Dear colleague,

For your ³¹P donor pair, with a Zeeman difference D/h = 117 MHz and a raised-cosine controlled-Z (CZ) pulse of duration T = 60 ns, the model below gives a probability of 4.67 × 10⁻⁸ that the two electron spins exchange their states. This value lies near a null of an oscillation whose envelope is 2.18 × 10⁻⁶ at your settings and falls as T⁻⁶ for long pulses. I derive both numbers here, together with the short-pulse and long-pulse limits, their leading corrections and the crossovers.

1. Model and dimensionless groups

I take two electron spins with the Hamiltonian

H = E₁S₁z + E₂S₂z + J(t)(S₁·S₂ − 1/4).

The spin operators are dimensionless, with z components ±1/2, and E₁, E₂ and J are energies. The nuclear spins are frozen, so their hyperfine shifts are contained in the constants E₁ and E₂, and D = E₁ − E₂ > 0. The exchange J is isotropic and vanishes outside 0 ≤ t ≤ T. There is no noise, no relaxation and no further orbital or valley state. All numbers below belong to this model.

The states ↑↑ and ↓↓ are eigenstates with zero exchange energy. In the basis (↑↓, ↓↑), with Pauli matrices σx, σy, σz, the remaining block is −J/2 + (D/2)σz + (J/2)σx. The sum E₁ + E₂ is absent from it. For a given pulse shape, the probability P of the flip ↑↓ → ↓↑ therefore depends on D, T, the peak exchange J₀ and ħ. These form two independent dimensionless groups, which I choose as

x = DT/ħ and A = (1/ħ)∫J dt.

I also use N = x/(2π) = DT/h, the number of periods of the difference frequency in the pulse. Put s = t/T and j(s) = JT/ħ, and let a prime denote d/ds. With the common phase from −J/2 removed, the amplitudes c₁ of ↑↓ and c₂ of ↓↑ obey

i c₁′ = (x/2)c₁ + (j/2)c₂,
i c₂′ = (j/2)c₁ − (x/2)c₂.   (1)

The propagator of (1) is unitary with unit determinant, so its diagonal elements are complex conjugates and their phases cancel in a sum. Restore the common factor exp(iA/2), and call the phases of the four diagonal elements of the full propagator φ↑↑, φ↑↓, φ↓↑ and φ↓↓. Whenever P < 1, the conditional phase is then

φ↑↑ + φ↓↓ − φ↑↓ − φ↓↑ = −A (mod 2π).

The smallest area that gives a CZ, up to single-spin z rotations, is A = π. For the raised cosine J = J₀ sin²(πt/T) this means

J₀ = h/T,   j = π(1 − cos 2πs),   J₀/D = 1/N.   (2)

One parameter is left. Weak exchange, a long pulse and a large Zeeman difference are the same limit, N ≫ 1, and doubling D changes P just as doubling T does. Your settings give N = 7.02, x = 44.1, J₀/h = 16.7 MHz and J₀/D = 0.142.

2. First order in the exchange

Start in ↑↓ and insert the unperturbed c₁ = exp(−ixs/2) into the second of equations (1). The flip probability to lowest order is

P₁ = (1/4) |∫₀¹ j(s) exp(ixs) ds|².

Two integrals are needed:

∫₀¹ exp(ixs) ds = exp(ix/2) · 2 sin(x/2)/x,
∫₀¹ cos(2πs) exp(ixs) ds = exp(ix/2) · 2x sin(x/2)/(x² − 4π²).

Their leading terms at large x cancel in the difference, which leaves

P₁ = π² sin²(x/2)/[x²(1 − x²/(4π²))²] = W(N) sin²(πN),
W(N) = 1/[4N²(N² − 1)²].   (3)

For large N the envelope is

W = (1 + 2/N² + …)/(4N⁶) = (16π⁶/x⁶)(1 + 8π²/x² + …).

A square pulse of the same area and duration has constant j = π, and Rabi's formula solves (1) for any N:

P_sq = sin²(π√(N² + 1/4))/(4N² + 1).   (4)

Its envelope is (π²/x²)(1 − π²/x² + …). The raised cosine thus replaces x⁻² by x⁻⁶.

The area π is not a small parameter, so the range of (3) has to be established separately. As x → 0, (3) tends to π²/4, which exceeds 1. I therefore expand (1) in x and in 1/x in turn, without expanding in the area.

3. Short pulses, N ≪ 1

At x = 0, equations (1) describe a rotation generated by σx through the angle θ(s) = πs − (1/2) sin 2πs. Since θ(1) = π, the gate is a SWAP and P = 1.

In the frame of this rotation, σz becomes σz cos θ + σy sin θ. To first order in x, the σy term leaves an amplitude −iKx/2 in the initial state, where K = ∫₀¹ sin θ ds. Interchanging the two basis states reverses the sign of x, so P is even in x and

P = 1 − K²x²/4 + O(x⁴) = 1 − π²K²N² + O(N⁴).   (5)

Quadrature gives K = 0.389 for the raised cosine. The square pulse has θ = πs and K = 2/π, so that P = 1 − x²/π² + …, in agreement with the expansion of (4). The raised cosine has the smaller K, and in this regime it flips the spins with the higher probability.

4. Long pulses, N ≫ 1

By (1), the ratio w = c₂/c₁ obeys the Riccati equation

w = (j/(2x))(1 − w²) − i w′/x.   (6)

Iteration in 1/x gives a particular solution that follows the pulse:

w = j/(2x) − i j′/(2x²) − (j″/2 + j³/8)/x³ + i(j‴/2 + 5j²j′/8)/x⁴ + (j⁗/2 + terms with a factor j)/x⁵ + …

A truncation leaves a residual in (1) that is a correspondingly high power of 1/x. Because the evolution is unitary, the error in the state is bounded by the integral of that residual, so the series is asymptotic for large x.

At both ends of the pulse, j and its odd derivatives vanish, while j″ = 4π³ and j⁗ = −16π⁵. Each term of even order in 1/x contains an odd derivative and drops out there. Hence w has the same real value at s = 0 and s = 1:

w₀ = −2π³/x³ − 8π⁵/x⁵ + O(x⁻⁷).

The state proportional to (1, w₀) therefore returns to itself. The first of equations (1) gives its phase factor as exp(−iΦ/2), with

Φ = x + ∫₀¹ j Re w ds.

The orthogonal state (−w₀, 1) acquires exp(+iΦ/2), since the determinant is 1. Decomposing ↑↓ into these two states gives

P = [4w₀²/(1 + w₀²)²] sin²(Φ/2).   (7)

The prefactor is (16π⁶/x⁶)(1 + 8π²/x² + …), which agrees with W through the order shown. This establishes the x⁻⁶ envelope at area π and locates its origin at the edges of the pulse. A square pulse has j ≠ 0 there, so its w₀ begins at order 1/x. The conditions j = j′ = 0 remove two powers of x from the amplitude and four from the probability.

For the phase I need the integrals over the pulse

∫j² ds = 3π²/2,   ∫j j″ ds = −2π⁴,   ∫j⁴ ds = 35π⁴/8.

They give Φ = x + 3π²/(4x) + 29π⁴/(64x³) + O(x⁻⁵). With M = Φ/(2π), the long-pulse result is

P ≈ W(N) sin²(πM),
M = N + 3/(16N) + 29/(2¹⁰N³).   (8)

The prefactor has a relative error of at most order N⁻⁴, and M has an error of order N⁻⁵. The term 3/(16N) is the leading effect of the exchange widening the level splitting from D to √(D² + J²). Formula (3) thus has the right envelope for J₀ ≪ D, but it lacks this shift of the phase.

5. Crossovers

The first crossover, from SWAP to CZ, lies at N of order 1, where J₀ = D. The correction in (5) would reach 1 at N = 1/(πK) = 0.819. At N = 1 the singularity of (3) is removable, with P₁ = π²/16.

The second is between the pulse shapes. The first-order envelope of the square pulse is 1/(4N²), and the ratio of W to it is 1/(N² − 1)². These two envelopes cross at N = √2, and the advantage of the raised cosine grows as N⁴ for large N.

The third recurs at every null. Expanding (8) in the phase shift, away from integer N, gives

P/P₁ ≈ 1 + (3π/(8N)) cot(πN).

This correction is of order 1/N, and it grows as N approaches an integer n. For N = n + ε, with n ≫ 1 and |ε| ≪ 1, expanding both sines instead gives

P/P₁ ≈ [1 + 3/(16nε)]².

Formula (3) therefore has a small relative error when J₀ ≪ D is joined by the condition |ε| ≫ 3/(16n). The nulls move from N = n to

N = n − 3/(16n) + O(n⁻³).

If you set N = n, where (3) predicts zero, there remains P ≈ 9π²/(2¹⁰n⁸), which falls as x⁻⁸.

To check these regimes I also solve (1) numerically. The pulse is one period of a periodic Hamiltonian, so Floquet's theorem applies, and I diagonalise in the harmonics exp(2πims) with |m| ≤ 10. If q is the quasi-energy in units of ħ/T and β is the polar angle of the Bloch vector of the Floquet state at s = 0, then P = sin²β sin²q. The last column below uses (5) in the first row and (8) for N > 1.

N | numerical P | first order (3) | expansion
0.25 | 0.911 | 2.28 | 0.907
1 | 0.188 | 0.617 | –
1.5 | 0.00731 | 0.0711 | 0.0593
2.5 | 0.00212 | 0.00145 | 0.00137
4.5 | 3.24 × 10⁻⁵ | 3.33 × 10⁻⁵ | 3.27 × 10⁻⁵
7 | 1.57 × 10⁻⁸ | 0 | 1.57 × 10⁻⁸
7.02 | 4.67 × 10⁻⁸ | 8.58 × 10⁻⁹ | 4.67 × 10⁻⁸
7.5 | 1.45 × 10⁻⁶ | 1.46 × 10⁻⁶ | 1.45 × 10⁻⁶

6. Two departures from the ideal pulse

Suppose that the exchange jumps at each edge by a small fraction η of its mean value, with the area unchanged:

j = π[1 − (1 − η) cos 2πs].

The two integrals of section 2 now combine to give the first-order probability P₁(1 − ηN²)². For ηN² ≪ 1 the relative correction is −2ηN². At N = 1/√η the first-order amplitudes from the jump and from the curvature cancel. For ηN² ≫ 1 the envelope tends to η²/(4N²), which is the square-pulse law reduced by η². The x⁻⁶ regime is thus confined to 1 ≪ N ≪ 1/√η.

Suppose instead that the area is π + δA. For a unitary two-qubit gate U with target V, the average gate fidelity is

F = (4 + |Tr(V†U)|²)/20.

Choose the single-spin z rotations and the global phase so that the remaining phase errors are −δA/4 on the parallel states and +δA/4 on the antiparallel ones. The diagonal elements of U have modulus 1 on the former and √(1 − P) on the latter, so

|Tr(V†U)|² = 4[2 − P + 2√(1 − P) cos(δA/2)].

To leading order in P and δA,

1 − F ≈ 2P/5 + δA²/20.   (9)

The two contributions are equal at |δA| = √(8P). For a larger area error, the conditional phase dominates the infidelity.

7. Your operating point

With n = 7 your offset is ε = 0.0200, which is positive and smaller than the shift 3/(16n) = 0.0268. You are therefore inside the region where (3) has a large relative error, although J₀/D is 0.142. Formula (3) gives 8.58 × 10⁻⁹. Formula (8), with M = 7.0468, gives 4.67 × 10⁻⁸, larger by a factor of 5.44, and it agrees with the numerical solution to better than one part in a thousand.

The nearest null lies at T = 59.60 ns, whereas (3) would place it at 59.83 ns. With the area held at π, P stays below a tenth of its envelope while |M − 7| < arcsin(1/√10)/π. Since dM/dN ≈ 1, this is a window of about ±0.88 ns around the null. Without tuning to a null, the figure to plan with is the envelope W = 2.18 × 10⁻⁶.

The null of (8) lies 0.23 ns to the left of the null of (3) in the plot of P against T, drawn for D/h = 117 MHz with the area held at π. The numerical values at N = 7 and at your setting fall on (8), above the first-order curve. Your T = 60 ns is on the rising side of the null, inside the window where (8) stays below W/10.

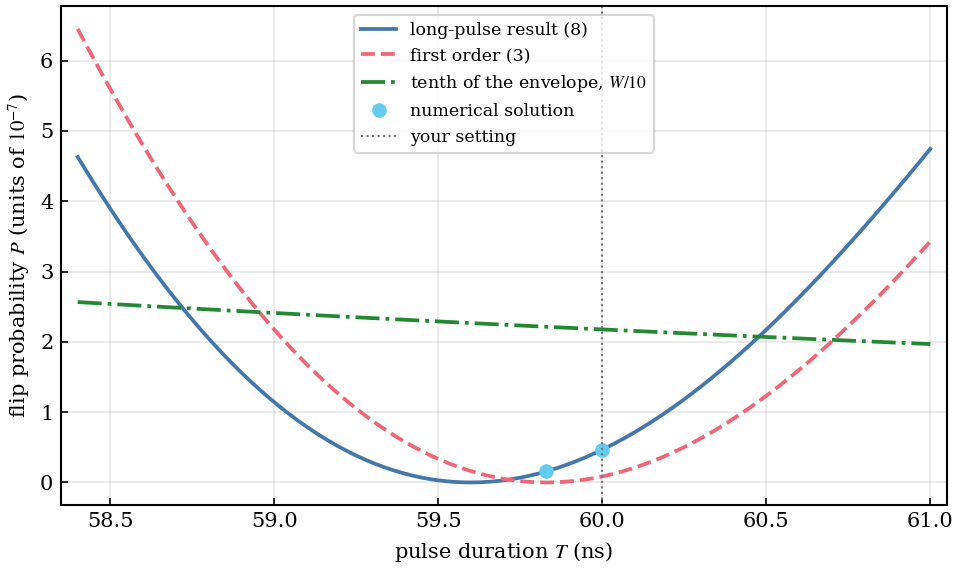

A square pulse of the same duration has P_sq = 7.08 × 10⁻⁵ and an envelope of 0.00505, which is 2320 times W. A square pulse with the same peak exchange lasts T/2 and has the envelope 1/(N² + 1) = 0.0199.

To bring the envelope down to a small target P*, the raised cosine needs N³ − N = 1/(2√P*). With N₀ = (4P*)^(−1/6), the solution and its counterpart from (4) are

T ≈ (h/D)[N₀ + 1/(3N₀)] for the raised cosine,
T = (h/(2D))√(1/P* − 1) for the square pulse.

For P* = 10⁻⁵ at your D, these durations are 46.7 ns and 1350 ns.

The edge crossover η = 1/N² is 2.03% at your settings, a jump in J/h of η/(2T) = 0.169 MHz. A jump of more than twice that size raises the first-order envelope above W.

By (9), spin exchange contributes an infidelity of 1.87 × 10⁻⁸ at your operating point and 8.71 × 10⁻⁷ at the level of the envelope. Taking P at its value for area π, an area error contributes as much when |δA|/π reaches 0.019% in the first case and 0.13% in the second.